ADSORPTION EQUILIBRIUM ON A SURFACE WITH A UNIFORM SPREAD OF ENERGIES

The result and the assumption

Sites adsorb one molecule each and do not interact. Their binding energies exceed that of the weakest site by ε, spread evenly over 0 ≤ ε ≤ W. With x = K₀P, K₀ the equilibrium constant of the weakest site, and w = W/(k_B T), the mean coverage is

θ₀(x) = (1/w) ln[(1 + x e^w)/(1 + x)].

Growth at a rate proportional to coverage has the local pressure order

n₀ = d ln θ₀/d ln x = [x e^w/(1 + x e^w) − x/(1 + x)]/(w θ₀).

In the mid-range, e^(−w) ≪ x ≪ 1, the bracket tends to 1. Coverage then rises as ln P, and n₀ → k_B T/(W θ₀).

The assumption examined here: each site is in adsorption equilibrium with the gas. Growth removes adsorbed molecules by reaction, so the assumption drops a loss channel.

Where it enters

Rates on a site of excess energy ε:
– adsorption on the empty site: k_a P
– desorption: k_d0 e^(−ε/k_B T)
– reaction into the film: k_r

Premises: k_a and k_r are the same on all sites, the spread in energy acts through desorption alone, and P is the pressure at the surface. Then K₀ = k_a/k_d0.

Steady state of one site, with occupation θ_s:

k_a P (1 − θ_s) = (k_d0 e^(−ε/k_B T) + k_r) θ_s.

Divide by k_d0 and put r = k_r/k_d0, u = ε/(k_B T):

θ_s = x/(x + r + e^(−u)).

Equilibrium means r = 0 at this line, before the average over sites. Call that occupation θ_s⁰ = x/(x + e^(−u)).

Loss on one site

Subtract the two occupations:

θ_s⁰ − θ_s = ρ θ_s⁰ θ_s,  ρ = r/x = k_r/(k_a P).

The fractional loss on a site is ρθ_s, which is less than ρ. This holds even on strong sites where k_r is comparable with the desorption rate: there adsorption refills the site, and ρ compares reaction with refilling.

First correction to the coverage

To first order in ρ, replace θ_s by θ_s⁰ on the right and average over sites:

θ − θ₀ ≈ −ρ ⟨(θ_s⁰)²⟩.

Each Langmuir site obeys dθ_s⁰/d ln x = θ_s⁰(1 − θ_s⁰). Hence ⟨(θ_s⁰)²⟩ = θ₀ − dθ₀/d ln x = θ₀(1 − n₀), and

(θ − θ₀)/θ₀ ≈ −ρ(1 − n₀).

The uniform spread was not used in this step. It enters through the value of n₀.

Closed form as a check

For the uniform spread the average can be done at any ρ:

θ = (1/w) ∫₀^w x du/(x + r + e^(−u))
  = [x/(x + r)] (1/w) ln{[1 + (x + r)e^w]/(1 + x + r)}
  = θ₀(x + r)/(1 + ρ).

Reaction thus does two things: it shifts the argument of θ₀ from x to x + r, and it divides the result by 1 + ρ. To first order the shift contributes +ρn₀ and the division −ρ. Their sum is the correction above.

First correction to the order

Now vary P at fixed r. From the closed form,

n = d ln θ/d ln x = [ρ + n₀(x + r)]/(1 + ρ).

Expand, with n₀′ = dn₀/d ln x:

n ≈ n₀ + ρ(1 − n₀ + n₀′).

Low-pressure limit, x ≪ r: θ → (x/r) θ₀(r), linear in P. If e^(−w) ≪ r ≪ 1, this linear law covers the pressures e^(−w) ≪ x ≪ r, where equilibrium would have given the logarithm.

Size for a model of silane on amorphous silicon

Conditions: T = 700 K, silane pressure P = 50 Pa, molecular mass 32.1 amu, gas at the surface temperature.

Assumed model parameters:
– energy spread W = 0.2 eV
– site density N_s = 5 × 10¹⁸ m⁻²
– capture probability on an empty site s₀ = 10⁻⁴
– reaction constant k_r = 1 s⁻¹
– K₀ such that θ₀ = 1/2 at this pressure

Width: w = 3.32.

Half coverage requires (1 + x e^w)/(1 + x) = e^(w/2), so x = e^(−w/2) = 0.191. At this point

n₀ = (2/w) tanh(w/4) = 0.410,  n₀′ = −n₀².

The kinetic flux P/√(2πm k_B T), shared among N_s sites, gives

k_a P = s₀P/[N_s √(2πm k_B T)] = 17.6 s⁻¹,
ρ = k_r/(k_a P) = 0.0569.

Coverage:
– first-order loss, ρ(1 − n₀): 3.36 %
– loss from the closed form: 3.24 %

At fixed k_r the growth rate falls by the same fraction. The two losses agree to within a tenth of the first-order value.

Order:
– first-order rise, ρ(1 − n₀ − n₀²): 0.0240
– rise from the closed form: 0.0230

On the strongest sites k_r is 0.299 of the desorption constant. Taken alone, that ratio would overstate the loss: the fractional loss there is below ρ.

Change with pressure

K₀, k_a and k_r are held fixed. Losses are fractions of θ₀.

P = 20 Pa: θ₀ = 0.319, first-order loss 6.07 %, closed form 5.67 %
P = 50 Pa: θ₀ = 0.500, first-order loss 3.36 %, closed form 3.24 %
P = 200 Pa: θ₀ = 0.761, first-order loss 1.13 %, closed form 1.12 %

Across these three pressures the loss falls as P rises. Reaction therefore lowers the low-pressure end of the growth curve more, in fractional terms, and steepens the curve.

The plot below shows both losses as functions of pressure, with T = 700 K, W = 0.2 eV and the rate constants K₀, k_a and k_r held fixed. The first-order loss lies above the closed form at low pressure, and the two curves merge as P rises.

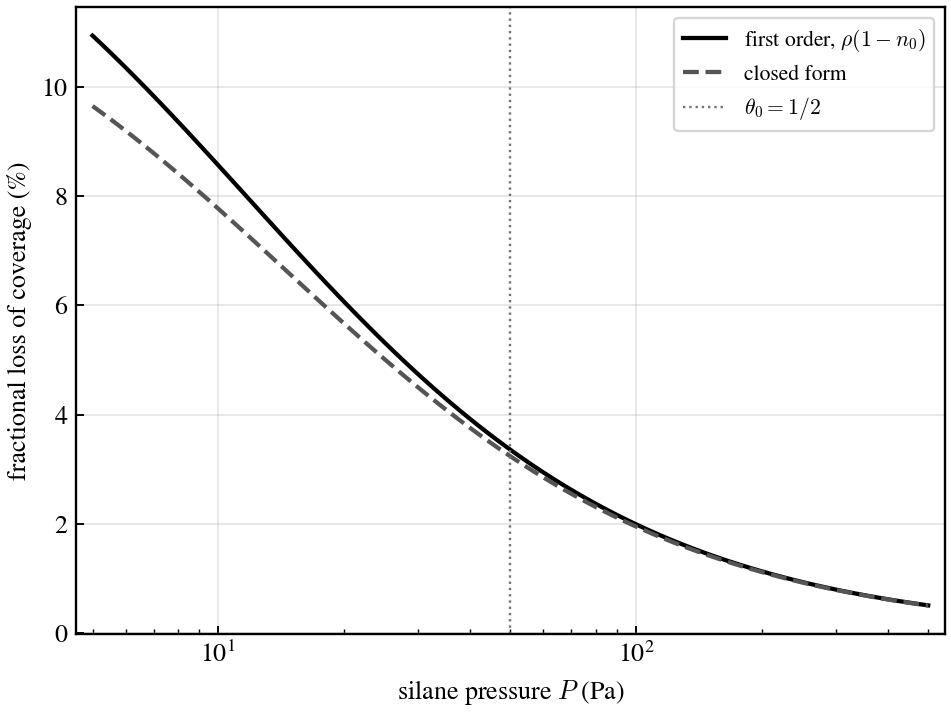

Comparison with the mid-range formula

At half coverage k_B T/(W θ₀) = 2/w = 0.603, against n₀ = 0.410 from the full θ₀. The difference comes from the finite width: the factor tanh(w/4) is 0.680 here, not 1. In this model that difference exceeds the change of order caused by reaction. A test for departure from equilibrium should therefore start from the full n₀, not from its mid-range limit.